\section*{Dose sensitivity as a measure of quasi-self-limitation}

\textbf{Student:} The centre and the edge of an Al$_2$O$_3$ wafer see HF for the same time. The time error between them is zero, so a sensitivity to time cannot describe a depth difference between them.

\textbf{Lecturer:} It can, once time is replaced by dose. Let $x$ be the depth of oxide that the HF has converted into a fluoride layer, measured in the original oxide, and let $p$ be the local HF pressure. The first problem shows when $p$ and $t$ enter as a product.

\subsection*{Problem 1: from time to dose}

The model rate is $dx/dt=p(t)\,f(x)$ with $x=0$ at $t=0$. For $x>0$ the function $f$ is positive, continuous and nowhere increasing, and $\int_0^x dy/f(y)$ is finite. Show that the depth depends on the dose $D=\int p\,dt$ alone, and find the factor $s$ that turns a small relative dose error into a relative depth error.

\subsubsection*{Solution}

\textbf{Lecturer:} Separate the variables:
\begin{equation}
D=\int_0^x\frac{dy}{f(y)},\qquad \frac{dx}{dD}=f(x).
\label{dose}
\end{equation}
The time course of $p$ has dropped out. Define the dose sensitivity as a logarithmic slope:
\begin{equation}
s=\frac{d\ln x}{d\ln D}=\frac{D\,f(x)}{x}=\frac{f(x)}{x}\int_0^x\frac{dy}{f(y)} .
\label{sdef}
\end{equation}
To first order this gives
\begin{equation}
\frac{\delta x}{x}=s\,\frac{\delta D}{D},\qquad
\frac{\delta D}{D}=\frac{\delta p}{p}+\frac{\delta t}{t}
\label{error}
\end{equation}
for a pressure that is constant during the exposure. At equal pressure, the relative depth error is $s$ times the relative time error. At equal time, it is $s$ times the relative pressure error.

\textbf{Student:} That rests on a rate proportional to $p$. Suppose it goes as $p^m$.

\textbf{Lecturer:} Then $D$ becomes $\int p^m dt$, and its relative error is $m\,\delta p/p+\delta t/t$. The time sensitivity stays $s$ and the pressure sensitivity becomes $ms$. We take $m=1$ from here on.

\textbf{Student:} What range can $s$ have?

\textbf{Lecturer:} Since $f$ does not increase, $1/f(y)\le 1/f(x)$ for $y\le x$. The integral in (\ref{sdef}) is then at most $x/f(x)$, so $0<s\le1$. A constant rate gives $s=1$. A small $s$ means that the last part of the exposure adds little depth compared with the average part.

\textbf{Student:} A wafer has finite errors, and you have a first-order formula.

\textbf{Lecturer:} The slope $dx/dD=f(x)$ does not increase with $D$, so $x(D)$ is concave and lies on or below its tangents. For a dose lowered by the fraction $\delta$,
\begin{equation}
x\bigl((1-\delta)D\bigr)\le x(D)\,(1-s\,\delta).
\label{concave}
\end{equation}
The first-order formula therefore gives a lower bound on the depth lost.

\subsection*{Problem 2: linear-parabolic growth}

HF dissolves at the outer surface of the fluoride with concentration $c_s=Hp$, diffuses inward with diffusivity $\mathcal D$, and reacts at the inner interface at the rate $k c_i$ per area, where $c_i$ is its concentration there. The fluoride is $v$ times as thick as the oxide it replaces, and converting unit volume of oxide takes $n$ molecules of HF. The flux is steady, and by-products do not affect it. Find $s$.

\subsubsection*{Solution}

\textbf{Lecturer:} The same flux $J$ passes through the layer and into the reaction:
\begin{equation}
J=\mathcal D\,\frac{Hp-c_i}{v x}=k c_i
\quad\Rightarrow\quad
J=\frac{kHp}{1+k v x/\mathcal D}.
\end{equation}
With $dx/dt=J/n$ this becomes
\begin{equation}
\frac{dx}{dt}=\frac{b\,p}{2x+A},\qquad A=\frac{2\mathcal D}{k v},\qquad b=\frac{2\mathcal D H}{v n}.
\end{equation}
Integration gives $x^2+Ax=bD$. Insert this $D$ and $f=b/(2x+A)$ into (\ref{sdef}):
\begin{equation}
s=\frac{x^2+Ax}{x(2x+A)}=\frac{x+A}{2x+A}=\frac12+\frac{A}{2(2x+A)} .
\label{slp}
\end{equation}

\textbf{Student:} Diffusion slows the growth without end. I expected $s$ to go to zero.

\textbf{Lecturer:} The last form in (\ref{slp}) forbids it. The sensitivity falls from 1 for $x\ll A$ towards $1/2$ for $x\gg A$ and stays above $1/2$. The rate at the end of the exposure falls, but so does the average rate, and $s$ is their ratio.

\subsection*{Problem 3: direct logarithmic growth}

Let the rate fall exponentially with depth, $f(x)=g\,e^{-x/L}$, with $g$ and $L$ constant. Find $s$ and its trend with depth.

\subsubsection*{Solution}

\textbf{Lecturer:} From (\ref{dose}),
\begin{equation}
D=\frac{L}{g}\left(e^{x/L}-1\right),\qquad x=L\ln\left(1+\frac{gD}{L}\right).
\label{logdepth}
\end{equation}
Multiplying $D$ by $f(x)/x$ gives
\begin{equation}
s=\frac{L}{x}\left(1-e^{-x/L}\right)=\int_0^1 e^{-xw/L}\,dw .
\label{slog}
\end{equation}
The integrand falls with $x$ for every $w>0$, so $s$ falls steadily, from 1 at vanishing depth towards 0.

\textbf{Student:} Then $s=L/x$ would do, without the bracket.

\textbf{Lecturer:} For $x\gg L$ it does. At small $x$ it would exceed 1, which Problem 1 rules out. The bracket comes from the start at $x=0$.

\subsection*{Problem 4: thin field-assisted growth}

A constant potential difference across the layer drives ions through it. The field varies as $1/x$ and lowers the hopping barrier in proportion, so a Boltzmann factor gives $f(x)=u\,e^{x_1/x}$, with $u$ and $x_1$ independent of $p$. Backward hops are left out. Find $s$ for $x\ll x_1$, with bounds on the error.

\subsubsection*{Solution}

\textbf{Student:} The rate diverges at $x=0$. The integral must blow up.

\textbf{Lecturer:} The integral contains $1/f$, which vanishes there. Write $z=x_1/x$ and substitute $y=x/(1+v)$, where $v$ is now an integration variable:
\begin{equation}
s=\frac{e^{x_1/x}}{x}\int_0^x e^{-x_1/y}\,dy=\int_0^\infty\frac{e^{-zv}}{(1+v)^2}\,dv .
\label{sfield}
\end{equation}
For $v>0$ we have $1-2v<(1+v)^{-2}<1$. The left inequality follows from $(1+v)^2(1-2v)=1-3v^2-2v^3<1$. Integrating the bounds with the weight $e^{-zv}$ gives
\begin{equation}
\frac{x}{x_1}\left(1-\frac{2x}{x_1}\right)<s<\frac{x}{x_1}.
\label{bounds}
\end{equation}
Hence $s\approx x/x_1$ for $x\ll x_1$, and this estimate is too high by less than the fraction $2x/x_1$ of itself. For numbers, integrate (\ref{sfield}) by parts:
\begin{equation}
s(z)=1-z\,e^{z}E_1(z),\qquad E_1(z)=\int_z^\infty\frac{e^{-w}}{w}\,dw .
\label{sclosed}
\end{equation}

\textbf{Student:} So here a thicker layer is worse?

\textbf{Lecturer:} In relative terms, yes. A larger $x$ means a smaller $z$ and a larger integrand in (\ref{sfield}), so $s$ rises with depth. The two earlier laws have the opposite trend.

\subsection*{Problem 5: does a longer exposure flatten the wafer?}

Compare the absolute depth spread per relative dose error, $S=x s=D f(x)$, for the three laws and for a rate that stops at a depth $X$, $f(x)=g(1-x/X)$.

\subsubsection*{Solution}

\textbf{Student:} For the first two laws $s$ falls with depth. I would overexpose, and the spread would disappear.

\textbf{Lecturer:} Look at $S$. For linear-parabolic growth
\begin{equation}
S=\frac{x(x+A)}{2x+A},\qquad
\frac{dS}{dx}=\frac{2x^2+2Ax+A^2}{(2x+A)^2}>0 .
\end{equation}
For logarithmic growth $S=L(1-e^{-x/L})$, which rises towards $L$. For field-assisted growth both $x$ and $s$ rise, so $S$ rises too. Overexposure widens the absolute spread under all three laws.

\textbf{Student:} And the rate that stops?

\textbf{Lecturer:} Its depth is $x=X(1-e^{-\theta})$ with $\theta=gD/X$, and
\begin{equation}
S=D f(x)=X\,\theta\,e^{-\theta}\to0\qquad(\theta\to\infty).
\label{stop}
\end{equation}
Here overexposure removes the spread. That is self-limitation: there is an end depth, and $S$ vanishes on the way to it. The other three laws reach any finite depth at a finite dose, so they have no end depth. We call them quasi-self-limited where $s\ll1$, and the size of $s$ states how closely they imitate the real thing at the chosen depth. By (\ref{slp}), linear-parabolic growth does not get there.

\subsection*{Problem 6: HF exposure across an Al$_2$O$_3$ wafer}

A corundum wafer with its surface normal along the $c$ axis is exposed for 5 s. The HF pressure is 20 Pa at the centre and 18 Pa at the edge, and the converted depth at the centre is $x_c=$ 2 nm. Temperature and rate parameters are uniform over the wafer. Find the depth lost at the edge under each law, with the assumed parameters $A=$ 1 nm, $L=$ 0.5 nm and $x_1=$ 20 nm. Express it also as a fraction of the lattice constant $c=$ 12.991 \AA\ (compiled value, Lallet 2009), which serves here as a unit of length.

\subsubsection*{Solution}

\textbf{Lecturer:} Begin with the doses. Their ratio, edge to centre, is $r=$ 0.900, so the edge lacks the fraction $\delta=1-r$, or 10\,\%. The prefactors $b$, $g$ and $u$ are set so that each law gives the same $x_c$. They cancel from the ratio of doses.

\textbf{Student:} Then the first-order loss is $s\,\delta\,x_c$, with $s$ from (\ref{slp}), (\ref{slog}) and (\ref{sclosed}). For the field-assisted law I would just take $x_c/x_1$.

\textbf{Lecturer:} That gives 0.100, while (\ref{sclosed}) gives 0.0844. The lower bound in (\ref{bounds}) is 0.0800, so the two values are consistent, and we keep the second.

\textbf{Student:} I still want the finite loss.

\textbf{Lecturer:} Solve each dose relation for the edge depth $x_e$ at the dose $rD$. The linear-parabolic and logarithmic laws give
\begin{equation}
x_e=-\frac A2+\sqrt{\frac{A^2}{4}+r\,(x_c^2+Ax_c)},
\label{edgelp}
\end{equation}
\begin{equation}
x_e=L\ln\left[1+r\left(e^{x_c/L}-1\right)\right].
\label{edgelog}
\end{equation}
For the field-assisted law (\ref{sdef}) gives $uD=x\,e^{-z}s(z)$. With $q=x_e/x_c$ and $z=x_1/x_c$, the edge depth follows from the root of
\begin{equation}
q\,e^{\,z-z/q}\,s(z/q)=r\,s(z).
\label{edgefield}
\end{equation}
The results are:

\begin{center}
\begin{tabular}{lcccc}
Law & $s$ & $s\,\delta\,x_c$ (\AA) & $x_c-x_e$ (\AA) & $(x_c-x_e)/c$\\
\hline
Linear-parabolic & 0.600 & 1.20 & 1.23 & 0.0947\\
Logarithmic & 0.245 & 0.491 & 0.517 & 0.0398\\
Field-assisted & 0.0844 & 0.169 & 0.176 & 0.0136
\end{tabular}
\end{center}

\textbf{Student:} The finite losses are all larger than the first-order ones. Is that a mistake?

\textbf{Lecturer:} It is the concavity in (\ref{concave}). In each row the excess is less than a tenth of the first-order loss, so $s$ describes this wafer model to that accuracy.

\textbf{Student:} A loss below a tenth of $c$ in every row looks self-limited to me, whatever the law.

\textbf{Lecturer:} A small loss can come from a small $\delta$. Divide the relative loss by $\delta$ and you recover $s$, which separates the laws. Now test your overexposure idea: double the exposure time at both places. The fraction $\delta$ is unchanged, and the centre depth follows from (\ref{edgelp}) or (\ref{edgelog}) with 2 in place of $r$.

\textbf{Student:} For the linear-parabolic law the centre goes to 3 nm and $s$ falls to 0.571. The first-order loss is now 1.71 \AA, up from 1.20 \AA. For the logarithmic law it goes from 0.491 \AA\ to 0.495 \AA.

\textbf{Lecturer:} The relative uniformity improved and the absolute uniformity became worse, as Problem 5 requires. For the parameters assumed here and the same centre depth, the field-assisted law has the smallest sensitivity and the linear-parabolic law the largest. The same HF deficit at the edge produces depth losses in that order.

The logarithmic and field-assisted curves cross at a depth beyond $x_c=$ 2 nm, so the order of these two laws depends on the depth at which they are compared. The plot shows $s$ against the converted depth $x$ for fixed $A=$ 1 nm, $L=$ 0.5 nm and $x_1=$ 20 nm. The linear-parabolic curve falls but stays above $1/2$, while the logarithmic one falls well below it and the field-assisted one rises.

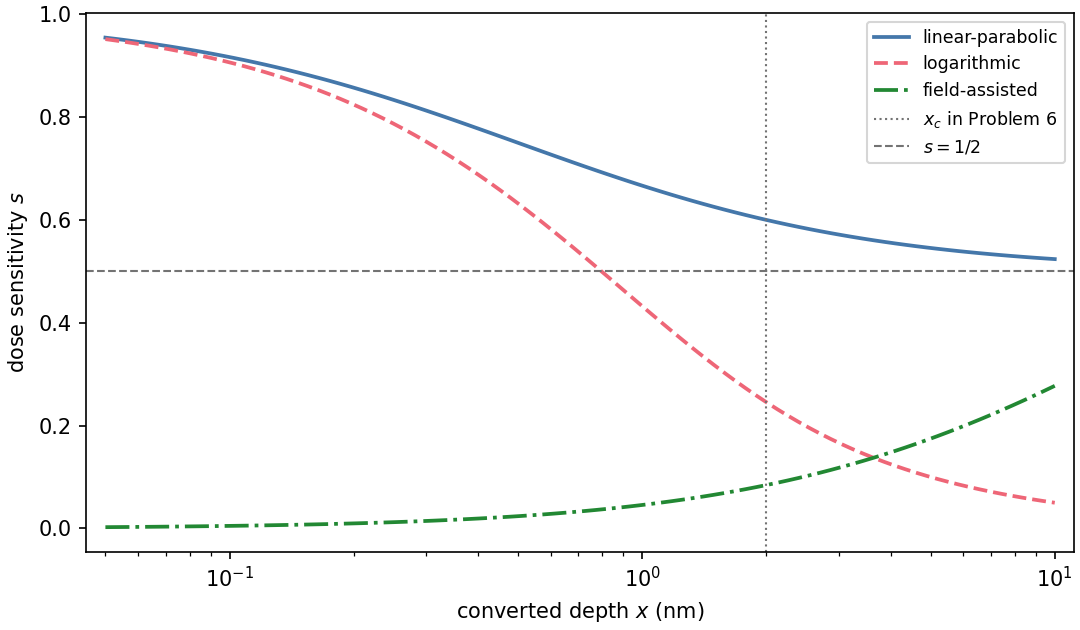

